# Growth law for dry oxidation of silicon with trace water

## Statement

An oxide of thickness $x$ grows on flat silicon in oxygen (index $d$) that contains water vapour (index $w$). Each oxidant $i$ alone would give the linear-parabolic law

$$x^2+A_i x=B_i t ,\qquad x(0)=0,$$

with constants $A_i>0$ and $B_i>0$. If the two oxidants act independently and growth starts from bare silicon, the thickness obeys

$$\boxed{\,S\,t=\Phi(x)=x^2+A_1x-K\ln\!\left(1+\frac{2x}{A_2}\right)}$$

where

$$S=B_d+B_w,\qquad A_1=\frac{B_dA_d+B_wA_w}{S},\qquad A_2=\frac{B_dA_w+B_wA_d}{S},$$

$$K=\frac{B_dB_w(A_d-A_w)^2}{2S^2}.$$

The law gives the time in closed form for any thickness. Of the thickness $x$, the part formed by water is

$$x_w=\frac{B_w}{S}\left[x+\frac{B_d(A_d-A_w)}{2S}\ln\!\left(1+\frac{2x}{A_2}\right)\right].$$

## Premises

1. The oxide is planar and uniform. At its outer surface the dissolved concentration of oxidant $i$ is $C_i^*=H_ip_i$ (Henry's law), with constant partial pressure $p_i$.
2. Each oxidant crosses the oxide as a molecule by Fickian diffusion with constant diffusivity $D_i$. The transport is quasi-steady: the flux $F_i$ is the same at every depth.
3. At the silicon interface each oxidant is consumed irreversibly at the first-order rate $F_i=k_iC_i^{\rm int}$.
4. Neither oxidant changes $H_i$, $D_i$ or $k_i$ of the other, and the hydrogen released by water has no effect on growth.
5. The reactions are $\mathrm{Si+O_2\to SiO_2}$ and $\mathrm{Si+2H_2O\to SiO_2+2H_2}$. With $n$ formula units of SiO$_2$ per unit volume, a unit volume of oxide takes $N_d=n$ molecules of oxygen or $N_w=2n$ molecules of water.

## Proof

### Step 1: the flux of one oxidant

Fick's law with a uniform flux gives a linear concentration profile, so

$$C_i^*-C_i^{\rm int}=\frac{F_ix}{D_i}.$$

The interface reaction gives $C_i^{\rm int}=F_i/k_i$. Adding the two relations eliminates the interface concentration:

$$C_i^*=F_i\left(\frac{x}{D_i}+\frac1{k_i}\right),\qquad F_i=\frac{D_iC_i^*}{x+D_i/k_i}.$$

Division by $N_i$ turns the flux into a growth rate. Multiplying numerator and denominator by 2 then gives

$$r_i(x)=\frac{F_i}{N_i}=\frac{B_i}{A_i+2x},\qquad A_i=\frac{2D_i}{k_i},\qquad B_i=\frac{2D_iH_ip_i}{N_i}.$$

For one oxidant, $(A_i+2x)\,dx=B_i\,dt$ integrates to $x^2+A_ix=B_it$, the law quoted in the statement. The formulas also show that $B_i$ is proportional to $p_i$, while $A_i$ does not depend on pressure.

### Step 2: the sum of the rates

By premise 4 both fluxes keep these forms when the oxidants are present together. Both cross the same thickness $x$, and the oxide volumes they form add:

$$\frac{dx}{dt}=\frac{B_d}{A_d+2x}+\frac{B_w}{A_w+2x}.$$

Over the common denominator, the numerator is

$$B_d(A_w+2x)+B_w(A_d+2x)=(B_dA_w+B_wA_d)+2Sx=S(A_2+2x).$$

Therefore

$$\frac{dx}{dt}=\frac{S\,(A_2+2x)}{(A_d+2x)(A_w+2x)}.$$

The constant $A_2$ pairs each $B$ with the $A$ of the other oxidant, because each rate is multiplied by the other's denominator.

### Step 3: division of the polynomials

Separation of variables gives

$$S\,dt=\frac{(A_d+2x)(A_w+2x)}{A_2+2x}\,dx .$$

Put $u=A_2+2x$. Then $A_d+2x=u+(A_d-A_2)$ and $A_w+2x=u+(A_w-A_2)$, so the fraction equals

$$u+(A_d+A_w-2A_2)+\frac{(A_d-A_2)(A_w-A_2)}{u}.$$

The definitions give $A_1+A_2=A_d+A_w$. The first two terms therefore add to

$$A_2+2x+A_d+A_w-2A_2=2x+A_1 .$$

For the last term,

$$A_d-A_2=\frac{B_d(A_d-A_w)}{S},\qquad A_w-A_2=-\frac{B_w(A_d-A_w)}{S},$$

and the product of these differences is $-2K$. Hence

$$S\,dt=\left[2x+A_1-\frac{2K}{A_2+2x}\right]dx .$$

### Step 4: integration

Integrate from $x=0$ at $t=0$. The first two terms give $x^2+A_1x$. The third gives

$$-2K\int_0^x\frac{dx'}{A_2+2x'}=-K\ln\frac{A_2+2x}{A_2}=-K\ln\!\left(1+\frac{2x}{A_2}\right).$$

The sum is $\Phi(x)$, which proves the growth law. Since $dx/dt>0$, $\Phi$ increases strictly. It starts at zero and grows without bound, so each time $t\ge0$ belongs to one thickness.

If growth starts from an oxide of thickness $x_0$, the same integral with lower limit $x_0$ gives $S\,t=\Phi(x)-\Phi(x_0)$.

### Step 5: the part formed by water

While the thickness grows by $dx$, water contributes the fraction $r_w/(r_d+r_w)$. With the rate from Step 2,

$$\frac{dx_w}{dx}=\frac{B_w}{S}\,\frac{A_d+2x}{A_2+2x}
=\frac{B_w}{S}\left[1+\frac{A_d-A_2}{A_2+2x}\right].$$

Integration from zero, with $A_d-A_2=B_d(A_d-A_w)/S$, gives the stated $x_w$.

## Consequences

**Thin and thick oxide.** At $x=0$ the rate is $B_d/A_d+B_w/A_w$: the linear rate constants add. For $x\to\infty$, $\Phi(x)/x^2\to1$, so $x^2/(St)\to1$: the parabolic rate constants add.

**Bounds.** Multiplying out the product in Step 3 gives

$$(A_d-A_2)(A_w-A_2)=A_dA_w-A_1A_2=-2K .$$

Define $A_s=A_dA_w/A_2$; then $A_1-2K/A_2=A_s$. Since $0\le\ln(1+v)\le v$ for $v\ge0$,

$$x^2+A_sx\;\le\;S\,t\;\le\;x^2+A_1x .$$

Solving the two quadratics encloses the thickness at a given time:

$$\frac{\sqrt{A_1^2+4St}-A_1}{2}\;\le\;x\;\le\;\frac{\sqrt{A_s^2+4St}-A_s}{2}.$$

These values bracket the root when $\Phi(x)=St$ is solved numerically. For $A_d=A_w$ one has $K=0$ and $A_s=A_1$, and the bounds coincide with the law.

**Role of the logarithm.** Let $t_d=(x^2+A_dx)/B_d$ be the time needed with the same oxygen pressure and no water. Water adds a positive rate at every thickness, so $t<t_d$ for $x>0$. Now drop the logarithm and call the result $t_c=(x^2+A_1x)/S$. Subtraction gives

$$t_c-t_d=\frac{B_w\,x}{S\,B_d}\,(x_c-x),\qquad x_c=\frac{B_dA_w-(2B_d+B_w)A_d}{S}.$$

If $x_c>0$, then for $0<x<x_c$ the truncated formula makes water appear to slow the growth. The logarithm restores the correct sign.

## Numerical illustration

Consider a model oxidation at 850 °C and a total pressure of 10 atm. The gas is an ideal mixture of oxygen and 100 ppm water, counted as mole fraction of the whole gas. The target thickness is 100 nm, starting from bare silicon.

Write $B_i=b_ip_i$. The following coefficients are assumed for this model at the stated temperature:

- oxygen: $b_d$ = 0.6 nm²/(s atm), $A_d$ = 500 nm;
- water: $b_w$ = 40 nm²/(s atm), $A_w$ = 1500 nm.

The partial pressures are $p_d$ = 9.9990 atm and $p_w$ = 0.00100 atm. They give

- $B_d$ = 5.9994 nm²/s and $B_w$ = 0.0400 nm²/s;
- $S$ = 6.0394 nm²/s;
- $A_1$ = 506.62 nm and $A_2$ = 1493.4 nm;
- $K$ = 3290 nm².

At the target thickness, $x^2+A_1x$ is 60662 nm² and the logarithmic term to be subtracted is 413.5 nm². The growth time is therefore

$t=\Phi(x)/S$ = 9976.0 s.

Without water, at the same oxygen partial pressure, the time is $t_d$ = 10001 s. In this model the trace water shortens the oxidation by 25.0 s, or 0.250 percent, and forms 0.249 nm of the oxide.

Here $x_c$ = 493 nm exceeds the target thickness. Dropping the logarithm would give 10044 s, longer than the time without water.

The curve without the logarithm rises above zero at first and returns to it at $x_c$, whereas the curve of the full law falls steadily below zero. Plotted against thickness are the differences $t_c-t_d$ and $t-t_d$, for 100 ppm water at a total pressure of 10 atm and with the coefficients assumed above.

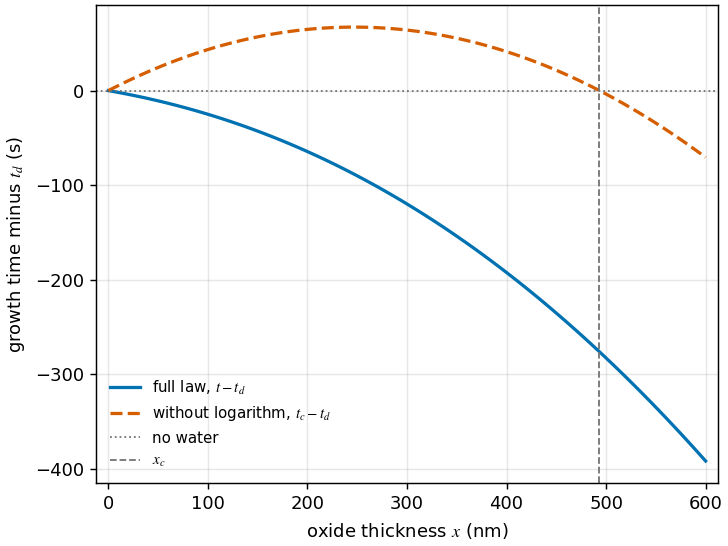

